\section*{From transition-state theory to hard-sphere collisions: a misread distance}

\paragraph{Premises.}
Two distinguishable, structureless particles A and B, with masses $m_A$, $m_B$, total mass $M$ and reduced mass $\mu=m_Am_B/M$, move classically in a dilute gas in equilibrium at temperature $T$. The transition state lies at separation $r=d$. No force acts for $r>d$. At $r=d$ the potential steps up by $E_0\ge0$, and every pair that passes the step reacts. The rate per volume is $k\,n_An_B$, with number densities $n_A$, $n_B$.

Centre-of-mass translation cancels and $r$ is the reaction coordinate, so the transition state is left with its rotation, of moment of inertia $I$:
\begin{equation}\label{eq:tst}
k=\frac{k_BT}{h}\,\frac{Q^\ddagger}{q_{\mathrm{rel}}}\,e^{-E_0/k_BT},\qquad
Q^\ddagger=\frac{8\pi^2Ik_BT}{h^2},\qquad
q_{\mathrm{rel}}=\left(\frac{2\pi\mu k_BT}{h^2}\right)^{3/2}.
\end{equation}
Here $q_{\mathrm{rel}}$ is the partition function of relative translation per volume. The mean relative speed is $\bar v=(8k_BT/\pi\mu)^{1/2}$.

\paragraph{Wrong attempt.}
Read $d$ as the radius of A and give B the same radius. The spheres then touch with their centres $2d$ apart:
\begin{equation}\label{eq:bad}
I_{\mathrm{wrong}}=\mu(2d)^2.\qquad\text{(wrong)}
\end{equation}
Insertion in \eqref{eq:tst} gives
\begin{equation}\label{eq:kbad}
k_{\mathrm{wrong}}=4\pi d^2\,\bar v\,e^{-E_0/k_BT}.\qquad\text{(wrong)}
\end{equation}

\paragraph{Symptom.}
A pair must reach $r=d$ to react. The one-way Maxwell flux of B towards a given A is $n_B\bar v/4$ per area, and the sphere $r=d$ has area $4\pi d^2$. Hence
\begin{equation}\label{eq:bound}
k\le 4\pi d^2\,\frac{\bar v}{4}=\pi d^2\,\bar v.
\end{equation}
At $E_0=0$, \eqref{eq:kbad} is four times this bound: four reactions per arrival.

\paragraph{Faulty line.}
Equation \eqref{eq:bad}. The separation $d$ is the centre-to-centre distance. For touching spheres it already contains both radii, $d=r_A+r_B$. Doubling it admits impact parameters $b$ up to $2d$. Paths with $d<b<2d$ make up three quarters of that target area and miss the sphere $r=d$.

\paragraph{Mended derivation.}
A and B lie at distances $m_Bd/M$ and $m_Ad/M$ from the centre of mass, so
\begin{equation}
I=m_A\left(\frac{m_Bd}{M}\right)^2+m_B\left(\frac{m_Ad}{M}\right)^2=\mu d^2.
\end{equation}
In \eqref{eq:tst} the powers of $h$ cancel:
\begin{equation}\label{eq:good}
k=\frac{8\pi^2\mu d^2(k_BT)^2}{(2\pi\mu k_BT)^{3/2}}\,e^{-E_0/k_BT}
=\pi d^2\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}e^{-E_0/k_BT}.
\end{equation}
This satisfies \eqref{eq:bound}, with equality at $E_0=0$.

Check by collision theory. At relative kinetic energy $E$, the energy along the line of centres at contact is $E(1-b^2/d^2)$. It must exceed $E_0$, so the cross-section is $\sigma(E)=\pi d^2(1-E_0/E)$ for $E>E_0$ and zero otherwise. Its Maxwell average reproduces \eqref{eq:good}:
\begin{equation}
k=\frac{\bar v}{(k_BT)^2}\int_{E_0}^{\infty}\sigma(E)\,E\,e^{-E/k_BT}\,dE
=\pi d^2\,\bar v\,e^{-E_0/k_BT}.
\end{equation}

\paragraph{Size of the error.}
Model Na + Cl as structureless particles of masses 22.99 and 35.45 amu, with $d=3$~\AA, $T=1000$~K and an assumed barrier $E_0=0$~eV. Then $\mu=13.9$~amu and $\bar v=1.23$~km/s. The target area is 28.3~\AA$^2$, which the slip raises to 113~\AA$^2$. The model's rate coefficients are
\begin{equation}
k=3.48 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}},\qquad
k_{\mathrm{wrong}}=1.39 \times 10^{-9}\ \mathrm{cm^3\,s^{-1}}.
\end{equation}
The ratio $k_{\mathrm{wrong}}/k=4$ is independent of $T$, $\mu$ and $E_0$, so neither the units nor the slope of an Arrhenius plot reveals the slip. A barrier extracted with \eqref{eq:kbad} from a rate coefficient at this one temperature comes out too high by $k_BT\ln4=0.119$~eV.

Two parallel lines, a factor of 4 apart vertically and $k_BT\ln4$ apart horizontally, appear when $k$ and $k_{\mathrm{wrong}}$ for Na + Cl are plotted on a logarithmic scale against the barrier $E_0$, at $T=1000$~K and $d=3$~\AA. The correct $k$ meets the bound $\pi d^2\bar v$ only at $E_0=0$, whereas $k_{\mathrm{wrong}}$ exceeds it for all $E_0<0.119$~eV. For higher barriers both lines lie below the bound, which then no longer exposes the slip.

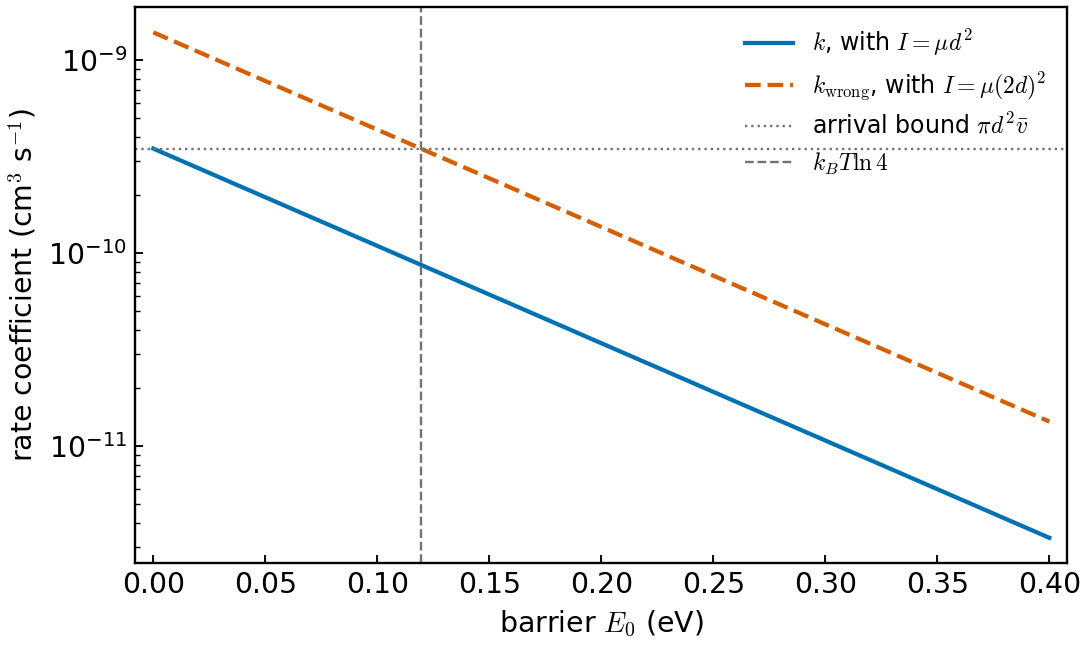

